Question: Lowest bias frequency that keeps helium ions inside the energy window of chlorinated germanium

I want to remove a chlorinated germanium layer with helium ions without sputtering the germanium beneath it. The ions must arrive above the threshold E_m for removing the chlorinated layer and below the threshold E_0 for sputtering the unmodified germanium. My bias is sinusoidal, so the ions arrive with a spread of energies. How low can the bias frequency be before the spread no longer fits between E_m and E_0, and where does the formula come from?

Answer

The lowest angular frequency is

ω_min = 8 e V₁ √(2 e V/M) / [3 s (E_0 − E_m)], with eV = (E_m + E_0)/2,

provided that an ion needs many bias periods to cross the sheath. The five problems below derive it and apply it.

Conventions and premises. The coordinate x runs from the sheath edge (x = 0) to the surface (x = s), and s is constant. The voltage across the sheath is V + V₁ sin ωt with 0 < V₁ < V. The potential drop between the edge and x is this voltage times g = (x/s)^(4/3), the profile of Child's law, at every instant. Ions have mass M and charge +e, make no collisions, and enter at all phases with a speed that is taken to zero at the end. ω is an angular frequency, and the frequency in hertz is f = ω/2π.

Problem 1. The steady crossing

Set V₁ = 0. Find the impact speed, the path and the crossing time τ.

Solution. Energy conservation gives ½Mv² = eV (x/s)^(4/3), so

dx/dt = v₀ (x/s)^(2/3), v₀ = √(2 e V/M).

The impact speed is v₀. Separating the variables,

τ = (s/v₀) ∫₀¹ ξ^(−2/3) dξ = 3s/v₀.

The path is x = s (t/τ)³, with t counted from entry. Along it g = (t/τ)⁴.

The number that decides the rest is the phase through which the bias advances during one crossing, φ = ωτ = 3ωs/v₀. The ion spends φ/2π periods in the sheath.

Problem 2. The energy spread for a crossing of many periods

Restore V₁ and let φ ≫ 1. Find the difference between the largest and the smallest impact energy.

Solution. The force on the ion is e (V + V₁ sin ωt) dg/dx. Its work along the true path gives the impact energy

K = eV + eV₁ ∫ sin ωt (dg/dt) dt.

This step needs no expansion. Integrate by parts, and let θ be the value of ωt at impact:

K = eV − (eV₁/ω) cos θ (dg/dt)_impact + (eV₁/ω) ∫ cos ωt (d²g/dt²) dt.

The boundary term at the sheath edge vanishes, because dg/dt = (4/3)(x/s)^(1/3) v/s is zero there.

The last integral is smaller than the boundary term by a factor of order 1/φ, for these reasons:

• The slowly varying part of d²g/dt² is multiplied by cos ωt. Its integral over many periods gains a factor 1/φ.

• The oscillating part of the acceleration is proportional to sin ωt. Multiplied by cos ωt it gives ½ sin 2ωt, and its integral gains the same factor.

• The oscillating part of the velocity is itself smaller than the slow part by a factor of order 1/φ.

• In the first few periods this last comparison fails, but there g is of order φ⁻⁴, and so is the share of the work done.

To leading order the impact speed in the boundary term is v₀, so (dg/dt)_impact = 4v₀/(3s) and

K = eV − [4 e V₁ v₀/(3ωs)] cos θ.

An ion that enters one period later also arrives one period later, and the arrival time varies continuously with the entry time. Every impact phase θ therefore occurs, and cos θ covers −1 to 1. The spread is

ΔE = 8 e V₁ v₀/(3ωs) = [8 e V₁/(3ωs)] √(2 e V/M).

The middle of the energy band is eV. The factor 8/3 is twice the factor 4/3 by which the field at the surface exceeds the average field in the sheath.

Problem 3. The correction for a finite number of periods

To first order in V₁, find the spread for any φ and compare it with Problem 2.

Solution. The work integral already carries a factor V₁. Inserting the steady path of Problem 1, aligned at the moment of impact, therefore leaves an error of order V₁². With u = t/τ and dg = 4u³ du,

K − eV = eV₁ ∫₀¹ 4u³ sin[θ − φ(1 − u)] du.

As a function of θ this is a sinusoid, and its amplitude is eV₁A with

A(φ) = | ∫₀¹ 4u³ exp(iφu) du |.

Three integrations by parts reduce the power u³ to a constant, and the remaining exponential is integrated directly. The squared modulus is

A² = (16/φ²) [1 − 3/φ² + 12 sin φ/φ³ + 36 cos φ/φ⁴ − 72 sin φ/φ⁵ + 72(1 − cos φ)/φ⁶].

The spread is 2eV₁A. For large φ,

A = (4/φ) [1 − 3/(2φ²) + terms of order φ⁻³].

The leading term gives ΔE = 8eV₁/φ, and φ = 3ωs/v₀ turns this into the result of Problem 2. For φ → 0 the integral tends to 1 and the spread to 2eV₁: the ion then crosses at one instantaneous voltage.

Problem 4. From the spread to the lowest frequency

V₁ and s are fixed, and the mean voltage V may be chosen. Find the lowest ω for which all impact energies lie between E_m and E_0. Assume that the middle of the window lies above eV₁, so that V₁ < V holds there.

Solution. By Problem 2 the band extends from eV − ΔE/2 to eV + ΔE/2. It fits if

ΔE/2 ≤ m, where m is the smaller of eV − E_m and E_0 − eV.

Inserting ΔE gives

ω ≥ 4 e V₁ √(2 e V/M)/(3 s m).

Now choose V. Below the middle of the window m = eV − E_m, and the logarithm of the right-hand side has the derivative

½/V − e/(eV − E_m).

This is negative, because ½(eV − E_m) is smaller than eV. The bound falls as V rises towards the middle. Above the middle m = E_0 − eV shrinks while the square root grows, so the bound rises. The minimum lies at

eV = (E_m + E_0)/2, m = (E_0 − E_m)/2,

and there

ω_min = 8 e V₁ √(2 e V/M)/[3 s (E_0 − E_m)].

With the centred voltage inserted, this is

ω_min = 8 e V₁ √[(E_m + E_0)/M]/[3 s (E_0 − E_m)].

The result must agree with its own premise. Multiplying by τ = 3s/v₀ gives

ω_min τ = 8 e V₁/(E_0 − E_m).

The crossing takes many periods at ω_min if 8eV₁ is much larger than the width of the window.

In the opposite case there may be no lower limit at all. Since V₁ < V, the force points to the surface at all times and g grows steadily from 0 to 1. The work integral in Problem 2 then lies between −eV₁ and eV₁ at any frequency. If 2eV₁ ≤ E_0 − E_m and eV is centred, every frequency keeps the ions inside the window.

Problem 5. Helium ions on chlorinated germanium

Singly charged helium ions, M = 4.0026 amu, strike a chlorinated germanium surface. The model assumes E_m = 30 eV for removal of the chlorinated layer, E_0 = 36 eV for sputtering of the unmodified germanium, a sheath width s = 2 mm and a voltage amplitude V₁ = 30 V. Find the lowest bias frequency, and decide whether 13.56 MHz and 60 MHz keep the ions inside the window.

Solution.

Step 1: mean voltage. Centring gives V = 33 V. This exceeds V₁, as the premises demand.

Step 2: speed and crossing time. The impact speed for the mean voltage is v₀ = 39.9 km/s, and τ = 3s/v₀ = 150 ns.

Step 3: lowest frequency.

ω_min = 2.66 × 10⁸ s⁻¹

f_min = ω_min/2π = 42.3 MHz

Step 4: check of the premise. At this frequency φ = 8eV₁/(E_0 − E_m) = 40, so an ion spends 6.4 periods in the sheath. Solving 2eV₁A(φ) = E_0 − E_m with the full A of Problem 3, near this φ, lowers the frequency by 0.087 percent. This number measures the correction that is of first order in V₁.

Step 5: the two bias frequencies. The formula of Problem 2 gives

• at 13.56 MHz: ΔE = 18.7 eV, with impact energies from 23.6 to 42.4 eV;

• at 60 MHz: ΔE = 4.23 eV, with impact energies from 30.9 to 35.1 eV.

At the lower frequency the band crosses both edges of the window. Some ions arrive too slow to remove the chlorinated layer, and others are fast enough to sputter the germanium beneath it. At the higher frequency the whole band lies inside the window.

The largest and smallest impact energies from the formula of Problem 2 are compared with the thresholds E_0 and E_m as the bias frequency varies, with V = 33 V, V₁ = 30 V and s = 2 mm held fixed. The band narrows as the frequency rises, and both of its edges reach the thresholds at f_min = 42.3 MHz.

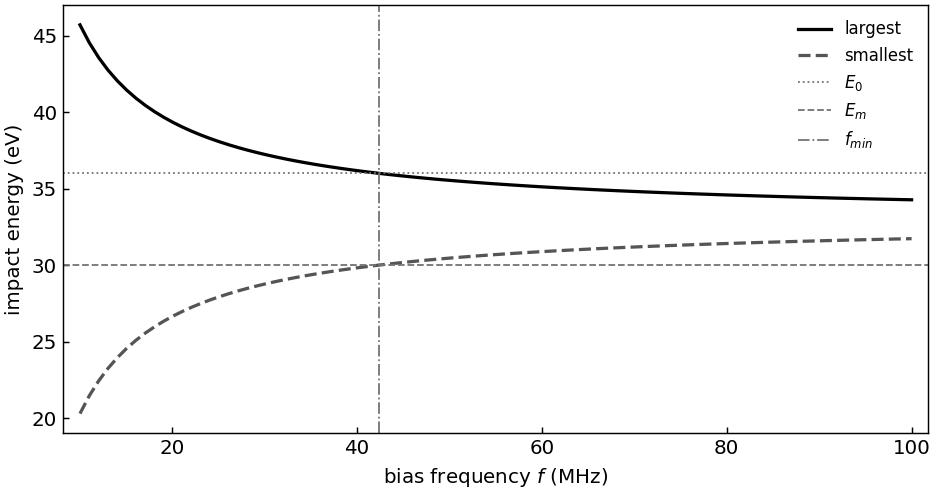

For the assumed thresholds, sheath width and amplitude, the bias must therefore run at 42.3 MHz or above within the many-period regime. These values belong to the model. For other thresholds, widths or amplitudes the limit follows from ω_min: it is proportional to V₁ and inversely proportional to s, and at a fixed centre of the window it is inversely proportional to the window's width.